\section*{The instrumental line shape of a Fourier-transform spectrometer}

The instrumental line shape is the spectrum that a spectrometer returns when it receives light of a single wavenumber and unit strength. We derive it for a Fourier-transform spectrometer with a finite path difference and a finite entrance aperture. At each paragraph marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. Premises and conventions}

The wavenumber is $\sigma=1/\lambda$, where $\lambda$ is the wavelength in vacuum. The sinc function is defined without a factor $\pi$ in its argument:
\begin{equation}
\mathrm{sinc}\,u=\frac{\sin u}{u},\qquad \mathrm{sinc}\,0=1 .
\end{equation}
The full width at half maximum (FWHM) of a profile is the distance between the two points at which its central lobe has half its peak height. We make four assumptions.

\begin{enumerate}
\item The instrument is a Michelson interferometer in vacuum, with plane mirrors perpendicular to the optical axis, and light is treated as a scalar wave. The two beams reach the detector with equal amplitudes, the transmission is constant, and the phase difference comes from the difference in path alone.
\item Waves of different wavenumber or direction are mutually incoherent, so their powers add. The detector responds linearly to power.
\item One mirror lies at a distance $d$ from the image of the other in the beam splitter, so the optical path difference on the axis is $x=2d$. The signal is recorded continuously and without noise for $-L\le x\le L$. Thus $L$ is the maximum path difference, and the whole record has length $2L$.
\item A circular aperture, centred on the axis in the focal plane of an ideal collimator, admits a cone of directions of half-angle $\theta_m$ and solid angle $\Omega$. Equal elements of solid angle within the cone contribute equal power, with the same spectrum.
\end{enumerate}

Sections 2 to 4 treat light along the axis, which is the limit $\Omega\to0$. Section 5 opens the aperture.

\subsection*{2. From the interferogram to the spectrum}

For light of wavenumber $\sigma'$ the two beams differ in phase by $2\pi\sigma'x$. By premise 1 the detected power is proportional to
\begin{equation}
\frac12\left|1+e^{2\pi i\sigma'x}\right|^2=1+\cos(2\pi\sigma'x).
\end{equation}
Let $B(\sigma')$ be the detected power per unit wavenumber, averaged over the fringes, and let it be integrable over $\sigma'>0$. By premise 2 the contributions of all wavenumbers add. After subtraction of the constant term there remains the interferogram
\begin{equation}\label{eq:interferogram}
F(x)=\int_0^\infty B(\sigma')\cos(2\pi\sigma'x)\,d\sigma' .
\end{equation}

\begin{quote}
\textbf{Predict.} Two lines give two cosines that are in phase at $x=0$. How far apart must their wavenumbers be for the cosines to be in opposite phase at the end of the record?
\end{quote}

A wavenumber difference $\nu$ produces a phase difference $2\pi\nu L$ at $x=L$. This equals $\pi$ when $\nu=1/(2L)$, so $1/L$ is the scale on which to look for the width of the line shape.

To describe the finite record we introduce a window $w(x)$. It is even, piecewise smooth, zero for $|x|>L$, and continuous at the origin with $w(0)=1$. We define the recovered spectrum for $\sigma>0$ as
\begin{equation}\label{eq:spectrum}
S(\sigma)=2\int_{-L}^{L}w(x)F(x)\cos(2\pi\sigma x)\,dx .
\end{equation}

\begin{quote}
\textbf{Predict.} Insert (\ref{eq:interferogram}) into (\ref{eq:spectrum}). How many terms does the product of cosines give, and where is each one centred?
\end{quote}

The identity $2\cos\alpha\cos\beta=\cos(\alpha-\beta)+\cos(\alpha+\beta)$ gives two. The integrations can be exchanged because $B$ is integrable and $w$ is bounded on a finite interval. Hence
\begin{equation}\label{eq:convolution}
S(\sigma)=\int_0^\infty B(\sigma')\left[f(\sigma-\sigma')+f(\sigma+\sigma')\right]d\sigma' ,
\end{equation}
where
\begin{equation}\label{eq:f}
f(\nu)=\int_{-L}^{L}w(x)\cos(2\pi\nu x)\,dx .
\end{equation}
A line of unit strength at $\sigma_0$ has $B(\sigma')=\delta(\sigma'-\sigma_0)$ and is returned as $f(\sigma-\sigma_0)+f(\sigma+\sigma_0)$. The first term is centred on the line. The second, the mirror term, is centred at $-\sigma_0$; we shall bound it and then drop it. The instrumental line shape for axial light is therefore $f$, the Fourier transform of the window.

The function $f$ is even. Since $w$ is piecewise smooth and continuous at the origin, the Fourier inversion theorem applies at $x=0$, with symmetric limits of integration, and gives
\begin{equation}\label{eq:area}
\int_{-\infty}^{\infty}f(\nu)\,d\nu=w(0)=1 .
\end{equation}
Changing the window redistributes the strength of a line and leaves its area unchanged.

\subsection*{3. Truncation}

The rectangular window is $w_0(x)=1$ for $|x|\le L$: the record is used as it stands.

\begin{quote}
\textbf{Predict.} The true spectrum is nowhere negative. Does the same hold for the recovered spectrum? Evaluate (\ref{eq:f}) to decide.
\end{quote}

An antiderivative of the cosine is $\sin(2\pi\nu x)/(2\pi\nu)$, and the two limits contribute equally:
\begin{equation}\label{eq:sinc}
f_0(\nu)=\frac{\sin(2\pi\nu L)}{\pi\nu}=2L\,\mathrm{sinc}(2\pi\nu L).
\end{equation}
The peak height is $2L$. The function changes sign at $\nu=n/(2L)$ for each nonzero integer $n$, so the recovered spectrum of a sharp line has negative lobes.

\begin{quote}
\textbf{Predict.} Double $L$. What happens to the width, and what happens to the depth of the first negative lobe relative to the peak?
\end{quote}

Put $u=2\pi\nu L$. The ratio $f_0(\nu)/f_0(0)=\mathrm{sinc}\,u$ depends on $\nu$ and $L$ through $u$ alone. Doubling $L$ thus halves the width and leaves the relative depth unchanged. To find both numbers we need the slope,
\begin{equation}
\frac{d}{du}\,\mathrm{sinc}\,u=\frac{N(u)}{u^2},\qquad N(u)=u\cos u-\sin u,\qquad N'(u)=-u\sin u .
\end{equation}
On $0<u<\pi$ the function $N$ falls from zero and is therefore negative. So $\mathrm{sinc}\,u$ decreases steadily from 1 to 0 and passes through $1/2$ once. Numerical solution of $\mathrm{sinc}\,u_h=1/2$ gives $u_h=1.8955$. The half-height points lie at $\nu=\pm u_h/(2\pi L)$, and the FWHM is
\begin{equation}\label{eq:width0}
\Delta_0=\frac{u_h}{\pi L}=0.603/L .
\end{equation}

On $\pi<u<2\pi$ the function $N$ rises from $-\pi$ to $2\pi$. It has one zero there, at $u_1=4.4934$, which is the minimum of the first side lobe. The condition $N(u_1)=0$ means $\sin u_1/u_1=\cos u_1$, so
\begin{equation}\label{eq:lobe0}
\frac{f_0(\nu_1)}{f_0(0)}=\cos u_1=-0.217,\qquad \nu_1=\frac{u_1}{2\pi L}=0.715/L .
\end{equation}

Equation (\ref{eq:sinc}) also bounds the mirror term, since it implies $|f_0(\nu)|\le1/(\pi|\nu|)$. At the centre of the line the ratio of the mirror term to the peak obeys
\begin{equation}\label{eq:mirror}
\frac{|f_0(2\sigma_0)|}{f_0(0)}\le\frac{1}{4\pi\sigma_0L}.
\end{equation}
From here on we assume $\sigma_0L\gg1$ and drop the mirror term.

\subsection*{4. Triangular apodisation}

Apodisation means weighting the record with a window that falls towards its ends. The triangular window is $w_1(x)=1-|x|/L$ for $|x|\le L$.

\begin{quote}
\textbf{Predict.} By (\ref{eq:f}), the peak height $f(0)$ is the area under the window. What is it for the triangle? With the area of the line fixed by (\ref{eq:area}), do you expect a wider or a narrower line?
\end{quote}

The triangle has area $L$, so the peak is halved, and the same area under a lower peak suggests a wider line. To find the shape, write $k=2\pi\nu$, use the evenness of the window and integrate by parts:
\begin{equation}
f_1=2\int_0^L\left(1-\frac{x}{L}\right)\cos kx\,dx
=\frac{2}{kL}\int_0^L\sin kx\,dx
=\frac{2(1-\cos kL)}{k^2L}.
\end{equation}
The boundary term vanishes because the sine is zero at $x=0$ and the window is zero at $x=L$. With $1-\cos kL=2\sin^2(kL/2)$ we obtain
\begin{equation}\label{eq:sinc2}
f_1(\nu)=L\,\mathrm{sinc}^2(\pi\nu L).
\end{equation}
This profile is nowhere negative, and its envelope falls as $1/\nu^2$. Because $|\mathrm{sinc}|\le1$, it also satisfies $f_1(\nu)\le1/(\pi|\nu|)$, the bound used for the mirror term.

\begin{quote}
\textbf{Predict.} The first zero has moved from $1/(2L)$ to $1/L$. Has the FWHM doubled too?
\end{quote}

It has grown by less, because squaring narrows the central lobe. Put $v=\pi\nu L$. Half height requires $\mathrm{sinc}\,v_h=1/\sqrt2$, whose solution is $v_h=1.3916$. The half-height points lie at $\nu=\pm v_h/(\pi L)$, so
\begin{equation}\label{eq:width1}
\Delta_1=\frac{2v_h}{\pi L}=0.886/L ,
\end{equation}
which is $1.47$ times $\Delta_0$. The first side lobe lies at $v=u_1$, where the sinc function has its first minimum, and its relative height is $\cos^2u_1=0.0472$. The triangle thus reduces the side lobe at the cost of a wider line.

\subsection*{5. The circular aperture}

Now consider a plane wave that crosses the interferometer at an angle $\theta$ to the axis.

\begin{quote}
\textbf{Predict.} Is its path difference $x/\cos\theta$ or $x\cos\theta$? Will the line appear above or below its true wavenumber?
\end{quote}

Let $z$ run along the axis and $y$ across it. The incident wave has the phase $2\pi\sigma_0(y\sin\theta+z\cos\theta)$. Reflection at a mirror in the plane $z=d$ reverses the $z$ component of the wave vector. Apart from a constant common to both mirrors, the reflected phase must equal the incident phase on that plane, so it is
\begin{equation}
2\pi\sigma_0\left(y\sin\theta-z\cos\theta+2d\cos\theta\right).
\end{equation}
The wave from the other mirror, whose image lies at $z=0$, has the same form with $d=0$. The phase difference is therefore $2\pi\sigma_0x\cos\theta$, and the path difference is $x\cos\theta$. Since the transform (\ref{eq:spectrum}) uses the axial value $x$, the oblique wave is recorded at the lower, apparent wavenumber $s=\sigma_0\cos\theta$.

\begin{quote}
\textbf{Predict.} The cone contains all angles from 0 to $\theta_m$, and rings of equal $d\theta$ hold more power at larger $\theta$. How is the power distributed over $s$?
\end{quote}

The solid angle enclosed by the cone of half-angle $\theta$ is
\begin{equation}
\omega=2\pi\int_0^\theta\sin\theta'\,d\theta'=2\pi(1-\cos\theta),
\end{equation}
and in particular $\Omega=2\pi(1-\cos\theta_m)$. Eliminating $\cos\theta$ gives
\begin{equation}
s=\sigma_0\left(1-\frac{\omega}{2\pi}\right).
\end{equation}
By premise 4 the power is uniform in $\omega$ between 0 and $\Omega$. As $s$ is linear in $\omega$, the power is uniform in $s$ as well. The line becomes a boxcar, a profile of constant height, extending from $\sigma_0-b$ to $\sigma_0$ with the width
\begin{equation}\label{eq:boxcar}
b=\frac{\sigma_0\Omega}{2\pi}.
\end{equation}
Its centre $\sigma_c=\sigma_0-b/2$ is displaced from the true wavenumber by
\begin{equation}\label{eq:shift}
\sigma_c-\sigma_0=-\frac{\sigma_0\Omega}{4\pi}.
\end{equation}
No expansion in $\theta$ has been used. The relative shift is the same for every line, so one factor corrects the whole wavenumber scale:
\begin{equation}\label{eq:correction}
\sigma_0=\frac{\sigma_c}{1-\Omega/4\pi}.
\end{equation}

\begin{quote}
\textbf{Predict.} What does this spread of apparent wavenumbers do to the fringes as $x$ increases?
\end{quote}

The cosines drift out of step and the fringes fade. For unit total strength the boxcar has height $1/b$, and (\ref{eq:interferogram}) becomes
\begin{equation}
F(x)=\frac1b\int_{\sigma_0-b}^{\sigma_0}\cos(2\pi sx)\,ds
=\frac{\sin(2\pi\sigma_0x)-\sin\left(2\pi(\sigma_0-b)x\right)}{2\pi bx}.
\end{equation}
Writing the difference of sines as a product gives
\begin{equation}\label{eq:fringes}
F(x)=\mathrm{sinc}(\pi bx)\cos(2\pi\sigma_cx).
\end{equation}
The fringes oscillate at the shifted wavenumber. Their amplitude first vanishes at $|x|=1/b$ and changes sign there.

\subsection*{6. Window and aperture together}

From now on $\nu=\sigma-\sigma_c$ is measured from the shifted centre. Inserting the boxcar for $B$ in (\ref{eq:convolution}), without the mirror term, gives the complete instrumental line shape,
\begin{equation}\label{eq:g}
g(\nu)=\frac1b\int_{\nu-b/2}^{\nu+b/2}f(t)\,dt .
\end{equation}
Inserting (\ref{eq:fringes}) into (\ref{eq:spectrum}) instead gives the same function in the form
\begin{equation}\label{eq:gx}
g(\nu)=\int_{-L}^{L}w(x)\,\mathrm{sinc}(\pi bx)\cos(2\pi\nu x)\,dx .
\end{equation}
The aperture therefore acts as a second window. The product of the two windows is even and equals 1 at the origin, so $g$ is symmetric about $\sigma_c$ and has unit area.

\begin{quote}
\textbf{Predict.} Equation (\ref{eq:g}) calls for antiderivatives of $\mathrm{sinc}$ and $\mathrm{sinc}^2$. Can one special function supply both?
\end{quote}

The sine integral $\mathrm{Si}(u)=\int_0^u\mathrm{sinc}\,u'\,du'$, an odd function, does so. For the rectangular window the substitution $u=2\pi Lt$ yields
\begin{equation}\label{eq:g0}
g_0(\nu)=\frac{\mathrm{Si}(2\pi L\nu+\pi bL)-\mathrm{Si}(2\pi L\nu-\pi bL)}{\pi b}.
\end{equation}
For the triangle, integration by parts with $d(\sin^2v)/dv=\sin2v$ gives
\begin{equation}
G(v)=\int_0^v\mathrm{sinc}^2v'\,dv'=\mathrm{Si}(2v)-\frac{\sin^2v}{v},
\end{equation}
and the substitution $v=\pi Lt$ yields
\begin{equation}\label{eq:g1}
g_1(\nu)=\frac{G(\pi L\nu+\pi bL/2)-G(\pi L\nu-\pi bL/2)}{\pi b}.
\end{equation}
Equations (\ref{eq:g0}) and (\ref{eq:g1}), with the width (\ref{eq:boxcar}) and the shift (\ref{eq:shift}), are the instrumental line shapes under premises 1 to 4 with the mirror term dropped.

\subsection*{7. How wide to open the aperture}

Keep the power per unit solid angle fixed. The admitted power is then proportional to $\Omega$ and hence, for a given line, to $b$. The signal at the centre of a sharp line is proportional to $b\,g(0)$.

\begin{quote}
\textbf{Predict.} With the rectangular window, does this signal keep rising as the aperture opens? Consider the sign of the fringe amplitude in (\ref{eq:fringes}).
\end{quote}

Once $1/b<L$, the record includes fringes of reversed sign, which subtract from the centre of the line. From (\ref{eq:g0}),
\begin{equation}
b\,g_0(0)=\frac2\pi\,\mathrm{Si}(\pi bL),\qquad
\frac{d}{db}\left[b\,g_0(0)\right]=2L\,\mathrm{sinc}(\pi bL).
\end{equation}
The signal rises until $bL=1$. The later lobes of the sinc function alternate in sign and shrink in area, so this first maximum is the highest. The aperture that maximises the central signal thus has
\begin{equation}\label{eq:optimum}
b=\frac1L,\qquad \Omega=\frac{2\pi}{\sigma_0L},\qquad \sigma_c-\sigma_0=-\frac{1}{2L}.
\end{equation}

\begin{quote}
\textbf{Predict.} A boxcar of width $1/L$ is now convolved with a profile of width $0.603/L$. Is the resulting FWHM the sum of the two widths, the root of the sum of their squares, or less than either?
\end{quote}

With $bL=1$ and $u=2\pi\nu L$, the numerator of (\ref{eq:g0}) is $\mathrm{Si}(u+\pi)-\mathrm{Si}(u-\pi)$. Its derivative with respect to $u$ is
\begin{equation}
-\frac{\sin u}{u+\pi}+\frac{\sin u}{u-\pi}=\frac{2\pi\sin u}{u^2-\pi^2},
\end{equation}
which is negative throughout $0<u<2\pi$. The profile falls steadily to its first minimum at $u=2\pi$, where its relative height is
\begin{equation}
\frac{\mathrm{Si}(3\pi)-\mathrm{Si}(\pi)}{2\,\mathrm{Si}(\pi)}=-0.0478.
\end{equation}
The half-height condition $\mathrm{Si}(u+\pi)-\mathrm{Si}(u-\pi)=\mathrm{Si}(\pi)$ has the solution $u_a=2.718$, so the FWHM is $u_a/(\pi L)=0.865/L$.

This is less than either proposed combination, and less than the width of the boxcar itself. At $\nu=0$ the integral in (\ref{eq:g}) covers the central lobe of $f_0$ and leaves out the tails, whose net area is negative. It gives $b\,g_0=2\,\mathrm{Si}(\pi)/\pi=1.18$. At the edge of the boxcar, $b\,g_0=\mathrm{Si}(2\pi)/\pi=0.451$, which is already below half the central value.

For the triangle with the same aperture, the numerator of (\ref{eq:g1}) is $G(v+\pi/2)-G(v-\pi/2)$ with $v=\pi\nu L$. Its derivative, $-2\pi v\cos^2v/(v^2-\pi^2/4)^2$, is nowhere positive for $v>0$, so the profile falls without side lobes. It reaches half height where the numerator equals $G(\pi/2)$, at $v_a=1.775$. The FWHM is $2v_a/(\pi L)=1.13/L$.

The peak moves from $\sigma_0$ to $\sigma_c=\sigma_0-1/(2L)$ when the aperture is opened to $b=1/L$, whichever window is used. The figure shows the axial profiles $f_0$ and $f_1$ and the full-cone profiles $g_0$ and $g_1$, all of unit area, divided by $L$ and plotted against $(\sigma-\sigma_0)L$. With the rectangular window the aperture lowers the peak from $2L$ to $1.18\,L$ and reduces the depth of the first negative lobe from 0.217 to 0.0478 of the peak height; with the triangle it smooths the side lobes away.

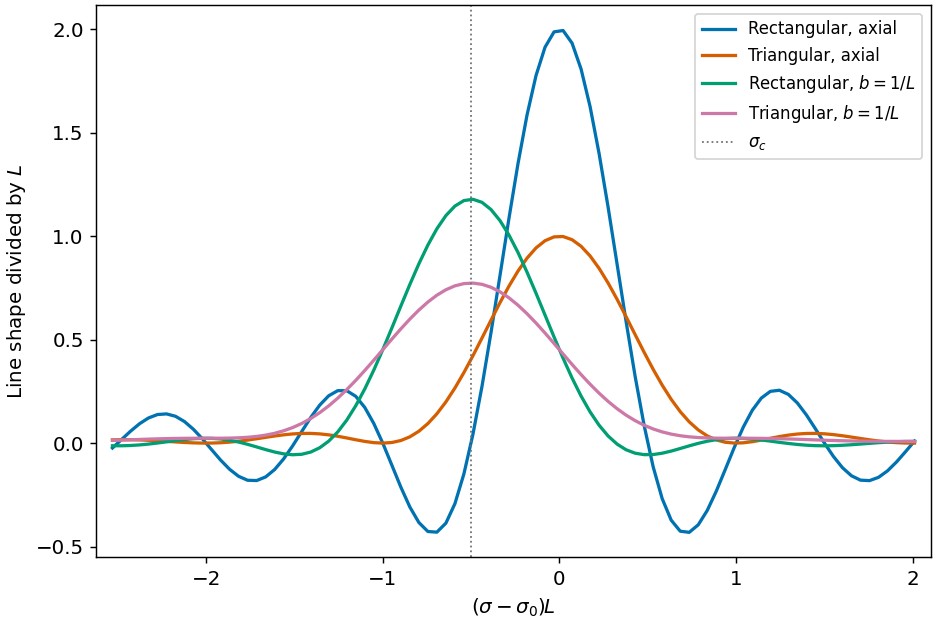

\subsection*{8. Illustration: a line in an iodine atlas}

An atlas of the B--X absorption of $\mathrm{I}_2$ is to be recorded near $\sigma_0=18000\ \mathrm{cm}^{-1}$ with $L=50$ cm and the aperture (\ref{eq:optimum}). The bound (\ref{eq:mirror}) on the mirror term is 88 parts per billion. The aperture has $\Omega=6.98\ \mu\mathrm{sr}$, which corresponds to $\theta_m=1.49$ mrad, and the boxcar has the width $b=0.0200\ \mathrm{cm}^{-1}$. The four instrumental profiles have the following widths and shifts.

\begin{center}
\begin{tabular}{llcc}
\hline
Window & Light & FWHM ($\mathrm{cm}^{-1}$) & Shift ($\mathrm{cm}^{-1}$)\\
\hline
Rectangular & axial & $0.0121$ & $0$\\
Triangular & axial & $0.0177$ & $0$\\
Rectangular & full cone & $0.0173$ & $-0.0100$\\
Triangular & full cone & $0.0226$ & $-0.0100$\\
\hline
\end{tabular}
\end{center}

As a model of one atlas line we assume a single, optically thin component at $\sigma_0$, broadened by the Doppler effect alone. Take a temperature $T=300$ K and a molecular mass $m=253.8$ amu. For a Maxwell velocity distribution and the first-order Doppler shift, the profile $\phi$ is a Gaussian, normalised here to unit area, with the FWHM
\begin{equation}
\Delta_D=\sigma_0\sqrt{\frac{8k_BT\ln2}{mc^2}}=0.0140\ \mathrm{cm}^{-1},
\end{equation}
where $k_B$ is the Boltzmann constant and $c$ the speed of light. The absorption removes from the background an amount proportional to $\phi$. Since (\ref{eq:spectrum}) is linear, the recorded dip is the instrument's response to $\phi$. Over one Doppler width $b$ changes by the fraction $\Delta_D/\sigma_0$, or 0.78 parts per million, and we hold it at its value for the line centre. The dip then has the shape of the convolution $h=\phi*g$.

\begin{quote}
\textbf{Predict.} How does the Doppler profile enter (\ref{eq:gx})? Does it, or the choice of window, alter the correction to the line position?
\end{quote}

By the convolution theorem it multiplies the integrand by its own Fourier transform, another Gaussian:
\begin{equation}
h(\nu)=2\int_0^Lw(x)\,\mathrm{sinc}(\pi bx)\exp\left(-\frac{\pi^2\Delta_D^2x^2}{4\ln2}\right)\cos(2\pi\nu x)\,dx .
\end{equation}
Solving $h(\nu)=h(0)/2$ numerically gives the model line a recorded FWHM of $0.0211\ \mathrm{cm}^{-1}$ with the rectangular window and $0.0264\ \mathrm{cm}^{-1}$ with the triangular one.

For either window $h$ is even in $\nu$, so the correction to the position is unchanged. The dip is centred at $\sigma_c=17999.9900\ \mathrm{cm}^{-1}$, below the true position by 0.47 of its unapodised width. Equation (\ref{eq:correction}) raises this reading by 0.556 parts per million and returns the line to $18000.0000\ \mathrm{cm}^{-1}$.